Signal-to-noise ceiling of a free-running counting pixel

Premises and symbols

While the pixel is live, avalanches start as a Poisson process of constant rate r. This true rate is the photon arrival rate times the detection probability. Dark counts and afterpulses are set to zero. Each recorded avalanche is followed by a fixed dead time d, during which arrivals are lost and do not extend the dead time. The pixel is live at time 0, and N is the number of avalanches recorded up to time t. E[·] denotes a mean, Var a variance and sd a standard deviation.

Problem 1. The detection cycle

One cycle consists of a live wait followed by a dead time. Find the mean μ and the standard deviation σ of its length C.

Solution. The live wait w of a Poisson process has the probability density r exp(−r w), with mean 1/r and variance 1/r². The dead time adds a constant, which shifts the mean and leaves the variance unchanged:

μ = d + 1/r = (1 + r d)/r,  σ = 1/r.

The relative spread of a cycle is σ/μ = 1/(1 + r d). It falls as r d grows, so dead time makes the recorded pulses more regular.

Problem 2. The mean count

Find E[N] for an exposure t.

Solution. Let K = N + 1 be the number of the first avalanche recorded after t. At time t the pixel has a remaining dead time U, with U = 0 if it is live and 0 ≤ U ≤ d in every case. After U has passed, it waits a further live time W for avalanche K. A Poisson process has no memory, so W has mean 1/r and variance 1/r² and is independent of N and U.

Avalanche K occurs at t + U + W. Adding its own dead time completes K full cycles, whose total length is

S = t + U + W + d.

Whether K ≤ k holds is decided by the first k cycles, and K is bounded because every cycle lasts at least d. Wald's first identity therefore applies, E[S] = μ E[K]:

t + E[U] + 1/r + d = μ (E[N] + 1).

Since 1/r + d = μ, this reduces to

E[N] = (t + E[U])/μ = r (t + E[U])/(1 + r d).

With 0 ≤ E[U] ≤ d, the mean lies between n and n (1 + d/t), where

n = r t/(1 + r d).

For t ≫ d the mean count is n.

Problem 3. The count variance

Find Var N, and the condition under which its leading term suffices.

Solution. Wald's second identity, valid for the same K because the cycles have finite variance, states E[(S − μK)²] = σ² E[K]. Inserting S and K = N + 1 gives

S − μK = (t + U − μN) + (W − 1/r).

The two brackets are independent, and each has mean zero; for the first this is the result of Problem 2. Their variances add:

Var(μN − U) + 1/r² = (E[N] + 1)/r²,

so Var(μN − U) = E[N]/r².

Removing U changes a standard deviation by at most sd(U), by the triangle inequality. A variable confined to an interval of length d has a standard deviation of at most d/2. Division by μ then gives

| sd(N) − √E[N]/(1 + r d) | ≤ r d/[2 (1 + r d)].

With E[N] = n, the leading term is

Var N = n/(1 + r d)² = r t/(1 + r d)³.

The bound on the correction, divided by the leading standard deviation √n/(1 + r d), is r d/(2√n). The leading term therefore suffices when t ≫ d and r d ≪ 2√n.

Check. The count reaches k when k live waits and k − 1 dead times fit into t. The sum of k live waits follows a gamma distribution, which gives the probability of N ≥ k for every k. Take a model pixel with r d = 2 and lengthen the exposure from 20 d to 30 d. Summing these probabilities gives a variance growth of 0.07407 per dead time. The formula gives 2/(1 + 2)³ = 0.07407.

Problem 4. From count to flux

The true rate is inferred from the recorded rate m = N/t. Find the signal-to-noise ratio SNR = r/σ_r, where σ_r is the standard deviation of the inferred rate to first order in the count fluctuation.

Solution. The mean relation m = r/(1 + r d) inverts to

r = m/(1 − m d).

Its slope is

dr/dm = 1/(1 − m d)² = (1 + r d)²,

because 1 − m d = 1/(1 + r d). Problem 3 gives the spread of the recorded rate as

σ_m = √(Var N)/t = √{r/[t (1 + r d)³]}.

Multiplying by the slope gives

σ_r = (1 + r d)² σ_m = √[r (1 + r d)/t],

and therefore

SNR = r/σ_r = √[r t/(1 + r d)] = √n.

The first-order step requires the live fraction 1 − m d to change little over one standard deviation. Its relative change is d σ_m (1 + r d) = √{(d/t) · r d/(1 + r d)}, which is below √(d/t) and hence small for t ≫ d.

The ratio of mean count to count spread is √n (1 + r d). It exceeds the flux SNR by the factor 1 + r d. Dead time reduces the scatter of the count, but it reduces the response of the count to flux more strongly.

Problem 5. The ceiling and its window

How does the SNR behave as the flux rises, and over what range does the result hold?

Solution. Write the square of the SNR as

SNR² = (t/d) · r d/(1 + r d).

The second factor rises with r and stays below 1. The formula therefore levels off at

SNR_max = √(t/d).

The reason is visible in SNR = √n: the mean count n approaches one count per dead time, t/d.

To reach a fraction f of the ceiling, set r d/(1 + r d) = f². This gives

r d = f²/(1 − f²).

The condition r d ≪ 2√n from Problem 3 limits the plateau at the high end. There √n is close to √(t/d), so the plateau occupies the window

1 ≪ r d ≪ 2√(t/d).

If r grows without bound at fixed t, every live wait shrinks to zero. The count then tends to a fixed integer, the smallest one not below t/d. This integer no longer depends on r, so the count loses its information about the flux. The ceiling thus belongs to long exposures at a given r d, with r d taken large afterwards.

Problem 6. An actively recharged pixel

An actively recharged pixel has d = 10 ns and an exposure of t = 1 ms. The true rate is 1.0 × 10⁷ s⁻¹. Find the expected count, its spread, the flux SNR and the distance from the ceiling. Then find the true rate that brings the SNR to a fraction f = 0.9 of the ceiling.

Solution. The active recharge is described by the fixed, non-extending dead time of the premises. The load parameter is r d = 0.100.

Count. The mean is n = r t/(1 + r d) = 9091, which corresponds to a recorded rate of 9.09 × 10⁶ s⁻¹. The standard deviation is √n/(1 + r d) = 86.7 counts. A Poisson count of the same mean would have a standard deviation of 95.3.

Validity. The bound of Problem 3 allows a correction of at most 0.045 counts to this standard deviation, a relative change of 5.2 × 10⁻⁴. The leading term suffices.

Flux. The signal-to-noise ratio is

SNR = √[r t/(1 + r d)] = 95.3.

The standard deviation of the inferred rate is r/SNR = 1.05 × 10⁵ s⁻¹, or 1.05 % of the true rate.

Ceiling. For this dead time and exposure,

SNR_max = √(t/d) = 316.

The pixel works at a fraction 0.302 of its ceiling.

Approach to the ceiling. The fraction f = 0.9 requires r d = f²/(1 − f²) = 4.26, a true rate of 4.26 × 10⁸ s⁻¹. The SNR is then 285. The relative correction bound r d/(2√n) is 0.0075 at this rate, so the point lies inside the range of the formula.

Design consequence. Raising the true rate from the original setting to this value multiplies the flux by 42.6 and the SNR by 2.98. Without dead time the same increase would multiply the SNR by √(flux ratio) = 6.53. Beyond this point, more light at the same t and d can raise the SNR by at most a factor 1/f = 1.11 within the formula. Raising the ceiling itself requires a larger t/d: a fourfold exposure or a quarter of the dead time doubles it.

At low rates the flux SNR follows the square-root law √(r t) of a pixel without dead time, then it bends over towards the ceiling √(t/d). Both curves are plotted against the true rate r, with d = 10 ns and t = 1 ms held fixed. The vertical lines mark the original rate, where the curves still nearly coincide, and the rate for f = 0.9, where they are clearly separated.

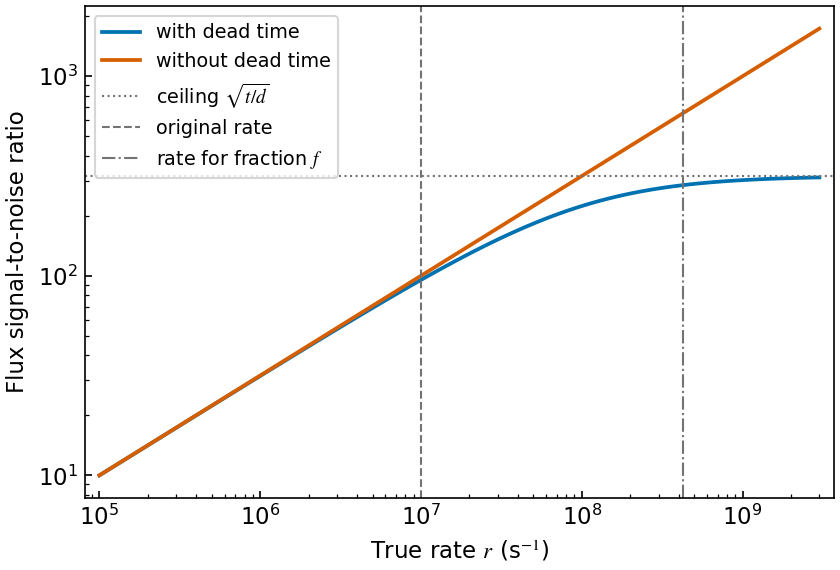

